# Mass and permittivity of a MOSFET channel from its Hartree–Fock stress

## Problem

The channel of a silicon MOSFET is modelled as an electron sheet of zero thickness at zero temperature. The electrons have an isotropic mass $m$ and an assumed number $g=4$ of equally occupied components $s$ (two spins times two valleys). The sheet lies between half-spaces of silicon and oxide, so the electrons repel with

$$v(R)=\frac{\kappa}{R},\qquad \kappa=\frac{e^2}{4\pi\varepsilon_0\varepsilon},\qquad \varepsilon=\frac{\varepsilon_{\rm Si}+\varepsilon_{\rm ox}}{2}.$$

The gate and the fixed charges neutralise the sheet and act through an external potential energy $V(\mathbf r)$. For $\varepsilon_{\rm Si}$ take the compiled static value 11.7 (Ioffe Institute, 300 K), treated as free of error and independent of temperature.

Let $U=V+V_H$, where $V_H$ is the Hartree potential energy. A weak static modulation $\delta U$ changes the density by $\delta n$. The modulation is taken to be so slow that the kinetic and exchange stresses at each point are those of the uniform gas at the local density. The following readings of $K=-\delta U/\delta n$ were made for this exercise. Their errors are independent, each with standard deviation $\sigma=0.01$ eV nm².

| $n$ (nm⁻²) | $K$ (eV nm²) |
|---|---|
| 0.01 | −0.41 |
| 0.02 | −0.11 |
| 0.04 | 0.12 |
| 0.08 | 0.26 |

**(a)** Derive the local momentum balance of the quantised field.

**(b)** Find the Hartree–Fock pressure $P(n)$ and the response $K(n)$.

**(c)** Infer $m$, $\varepsilon_{\rm ox}$, the density $n_c$ at which $K$ vanishes, and the pressure at the lowest density.

**(d)** Propagate the errors, and find the effect of an offset common to all readings.

## Solution

### (a) Momentum balance

The fields obey $\{\psi_s(\mathbf r),\psi^\dagger_{s'}(\mathbf r')\}=\delta_{ss'}\delta(\mathbf r-\mathbf r')$ and $\{\psi_s(\mathbf r),\psi_{s'}(\mathbf r')\}=0$. Repeated Cartesian indices $a,b$ are summed over the plane, and $s$ is summed in each bilinear. Define

$$n=\psi^\dagger\psi,\qquad j_a=\frac{\hbar}{2mi}\left(\psi^\dagger\partial_a\psi-\partial_a\psi^\dagger\,\psi\right),$$

$$\rho_2(\mathbf r,\mathbf r')=\sum_{ss'}\psi_s^\dagger(\mathbf r)\psi_{s'}^\dagger(\mathbf r')\psi_{s'}(\mathbf r')\psi_s(\mathbf r)=\rho_2(\mathbf r',\mathbf r).$$

The Hamiltonian

$$H=\int d^2r\,\psi^\dagger\Big(-\frac{\hbar^2\nabla^2}{2m}+V\Big)\psi+\frac12\int d^2r\,d^2r'\,v(|\mathbf r-\mathbf r'|)\,\rho_2(\mathbf r,\mathbf r')$$

gives the Heisenberg equation

$$i\hbar\,\partial_t\psi=\Big(-\frac{\hbar^2\nabla^2}{2m}+V+\Phi\Big)\psi,\qquad \Phi(\mathbf r)=\int d^2r'\,v(|\mathbf r-\mathbf r'|)\,n(\mathbf r').$$

Insert this equation and its adjoint into $m\,\partial_tj_a$, keeping $\Phi$ between $\psi^\dagger$ and $\psi$. The terms in which $V+\Phi$ is not differentiated cancel, leaving

$$m\,\partial_tj_a=\frac{\hbar^2}{4m}\left[\psi^\dagger\partial_a\nabla^2\psi+(\partial_a\nabla^2\psi^\dagger)\psi-\nabla^2\psi^\dagger\,\partial_a\psi-\partial_a\psi^\dagger\,\nabla^2\psi\right]-n\,\partial_aV+f_a,$$

with $f_a=-\psi^\dagger(\partial_a\Phi)\psi$. By the product rule the first term equals $-\partial_bT_{ab}$, where

$$T_{ab}=\frac{\hbar^2}{2m}\Big(\partial_a\psi^\dagger\partial_b\psi+\partial_b\psi^\dagger\partial_a\psi-\tfrac12\delta_{ab}\nabla^2n\Big).\tag{1}$$

With $\mathbf R=\mathbf r-\mathbf r'$, the interaction force density is

$$f_a=-\int d^2R\,\frac{R_a}{R}v'(R)\,\rho_2(\mathbf r,\mathbf r-\mathbf R).$$

Average this with the form obtained by $\mathbf R\to-\mathbf R$, and use the symmetry of $\rho_2$:

$$f_a=\frac12\int d^2R\,\frac{R_a}{R}v'(R)\left[\rho_2(\mathbf r+\mathbf R,\mathbf r)-\rho_2(\mathbf r,\mathbf r-\mathbf R)\right].$$

The bracket is the change of $\rho_2(\mathbf r+\lambda\mathbf R,\mathbf r-(1-\lambda)\mathbf R)$ from $\lambda=0$ to $\lambda=1$. On this function $\partial_\lambda$ acts as $R_b\partial_b$. Hence $f_a=-\partial_bW_{ab}$, with

$$W_{ab}=-\frac12\int d^2R\,\frac{R_aR_b}{R}v'(R)\int_0^1d\lambda\,\rho_2\big(\mathbf r+\lambda\mathbf R,\mathbf r-(1-\lambda)\mathbf R\big).\tag{2}$$

The result is the operator identity

$$\boxed{m\,\partial_tj_a+\partial_b(T_{ab}+W_{ab})=-n\,\partial_aV.}\tag{3}$$

It holds for a constant isotropic mass and a central, component-independent pair potential for which the integrals converge.

### (b) Hartree–Fock pressure and response

A self-consistent determinant makes $\langle H\rangle$ stationary under unitary transformations generated by one-body operators. Since $j_a$ is such an operator, $\langle[H,j_a]\rangle=0$, and the time derivative drops out of the mean of (3).

From here on $n$ denotes the mean density. For a determinant diagonal in $s$, Wick's theorem gives

$$\langle\rho_2(\mathbf r,\mathbf r')\rangle=n(\mathbf r)n(\mathbf r')-\sum_s|\gamma_s(\mathbf r,\mathbf r')|^2,\qquad \gamma_s=\langle\psi_s^\dagger(\mathbf r)\psi_s(\mathbf r')\rangle.$$

The first term is kept as a force, $-n\,\partial_aV_H$ with $V_H=\langle\Phi\rangle$, and turns $V$ into $U$. The second term gives the exchange stress.

In the uniform gas each component fills a disc of radius $k_F=\sqrt{4\pi n/g}$. Equation (1) yields

$$\langle T_{ab}\rangle=\frac{g\hbar^2}{m}\int_{k<k_F}\frac{d^2k}{(2\pi)^2}\,k_ak_b=P_T\,\delta_{ab},\qquad P_T=\frac{\pi\hbar^2n^2}{gm}.$$

Integrating a plane wave over the same disc gives $\gamma_s=(n/g)\,2J_1(z)/z$, where $z=k_FR$ and $J_1$ is a Bessel function. The integrand of (2) is then independent of $\lambda$. With $v'=-\kappa/R^2$ and the angular integral $\int d\theta\,R_aR_b/R^2=\pi\delta_{ab}$, the exchange stress is $P_x\delta_{ab}$, where

$$P_x=-\frac{\pi\kappa}{2}\,\frac{4n^2}{gk_F}\int_0^\infty\frac{J_1(z)^2}{z^2}\,dz=-\frac{4\kappa\,n^{3/2}}{3\sqrt{\pi g}}.$$

The last step uses the Weber–Schafheitlin value $4/(3\pi)$ of the integral. The total pressure is

$$P=\tfrac12An^2-\tfrac23Bn^{3/2},\qquad A=\frac{2\pi\hbar^2}{gm},\qquad B=\frac{2\kappa}{\sqrt{\pi g}}.\tag{4}$$

The mean of (3) now reads $\partial_aP=-n\,\partial_aU$. To first order in the modulation, $(dP/dn)\,\delta n=-n\,\delta U$, so

$$\boxed{K=\frac1n\frac{dP}{dn}=A-B\xi,\qquad \xi=n^{-1/2}.}\tag{5}$$

The intercept of this line comes from the kinetic stress and its slope from the exchange stress.

### (c) Inferred parameters

Let bars denote means over the $N=4$ readings, and put $S=\sum_i(\xi_i-\bar\xi)^2$. Minimising $\chi^2=\sum_i(K_i-A+B\xi_i)^2/\sigma^2$ gives

$$B=-\frac1S\sum_i(\xi_i-\bar\xi)K_i,\qquad A=\bar K+B\bar\xi.\tag{6}$$

The data have $\bar\xi=6.402$ nm, $S=23.58$ nm² and $\bar K=-0.035$ eV nm². Therefore $A=0.634$ eV nm² and $B=0.1044$ eV nm. The minimum is $\chi^2=1.2$ for $N-2=2$ degrees of freedom.

Inverting (4), with $m_e$ the free-electron mass,

$$m=\frac{2\pi\hbar^2}{gA}=0.189\,m_e,\qquad \varepsilon=\frac{e^2}{2\pi\varepsilon_0B\sqrt{\pi g}}=7.78,$$

and $\varepsilon_{\rm ox}=2\varepsilon-\varepsilon_{\rm Si}=3.86$. The data determine the products $gm$ and $\varepsilon\sqrt g$, so these values belong to the model with the assumed $g$.

The response vanishes at $\xi_c=A/B$, that is, at $n_c=(B/A)^2=0.0272$ nm⁻², and is negative at lower densities. At the lowest tabulated density $P_T=0.0317$ meV/nm² and $P_x=-0.0696$ meV/nm², which add to $P=-0.0379$ meV/nm². Both $n_c$ and $P$ follow from $A$ and $B$ without a choice of $g$.

The fit (6) is shown by plotting the four readings against $\xi=n^{-1/2}$ together with the line $A-B\xi$. At $\xi=0$ the line starts from the kinetic value $A=0.634$ eV nm², which fixes the mass, and it falls with the exchange slope $-B$, which fixes the permittivity. Exchange outweighs the kinetic part beyond $\xi_c=6.07$ nm, where the two readings at the lowest densities lie.

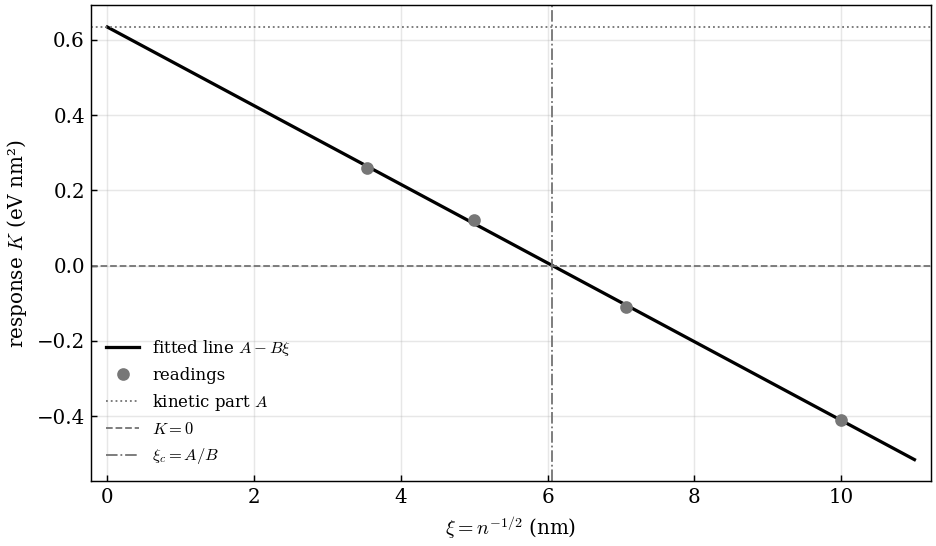

### (d) Propagation of errors

The densities are taken as free of error. The estimates (6) are linear in the independent readings, so

$$\operatorname{Var}\bar K=\frac{\sigma^2}{N},\qquad \sigma_B^2=\frac{\sigma^2}{S},\qquad \operatorname{Cov}(\bar K,B)=-\frac{\sigma^2}{NS}\sum_i(\xi_i-\bar\xi)=0.$$

The fitted line $\hat K(\xi)=\bar K-B(\xi-\bar\xi)$ thus has the standard deviation

$$\sigma_K(\xi)=\sigma\sqrt{\frac1N+\frac{(\xi-\bar\xi)^2}{S}}.\tag{7}$$

Since $A=\hat K(0)$, its error is $\sigma_A=\sigma_K(0)=0.014$ eV nm², while $\sigma_B=0.0021$ eV nm. Their covariance is $\bar\xi\sigma^2/S$, which gives a correlation coefficient of 0.935.

**Mass and permittivity.** To first order in the errors, $m\propto1/A$ and $\varepsilon\propto1/B$ imply

$$\frac{\sigma_m}{m}=\frac{\sigma_A}{A},\qquad \frac{\sigma_\varepsilon}{\varepsilon}=\frac{\sigma_B}{B},\qquad \sigma_{\rm ox}=2\sigma_\varepsilon.$$

Subtracting $\varepsilon_{\rm Si}$ multiplies the relative error of $\varepsilon$ by $2\varepsilon/\varepsilon_{\rm ox}=4.0$.

**Zero of the response.** A change $\delta\hat K$ of the line moves its zero by $\delta\xi_c=\delta\hat K(\xi_c)/B$ to first order. With $n_c=\xi_c^{-2}$ this gives

$$\frac{\sigma_{n_c}}{n_c}=\frac{2\sigma_K(\xi_c)}{A}.$$

This is 1.6 %. Omitting the covariance of $A$ and $B$ would give the larger value 5.9 %.

**Pressure.** Equation (4) can be written $P=\tfrac12n^2\hat K(4\xi/3)$, so (7) gives $\sigma_P=\tfrac12n^2\sigma_K(4\xi/3)$.

| Quantity | Estimate | Standard deviation |
|---|---|---|
| $m/m_e$ | 0.189 | 0.004 |
| $\varepsilon$ | 7.78 | 0.15 |
| $\varepsilon_{\rm ox}$ | 3.86 | 0.31 |
| $n_c$ (nm⁻²) | 0.0272 | 0.0004 |
| $P$ at the lowest density (meV/nm²) | -0.0379 | 0.0008 |

**Common offset.** Adding $\Delta$ to every reading changes $A$ to $A+\Delta$ in (6) and leaves $B$ and the residuals unchanged. The offset therefore affects neither $\chi^2$ nor $\varepsilon_{\rm ox}$. To first order it shifts $m$, $n_c$ and $P$ by $\delta m/m=-\Delta/A$, $\delta n_c/n_c=-2\Delta/A$ and $\delta P=\tfrac12n^2\Delta$. For $\Delta=\sigma$, the inferred mass falls by 1.6 % and the inferred $n_c$ by 3.2 %.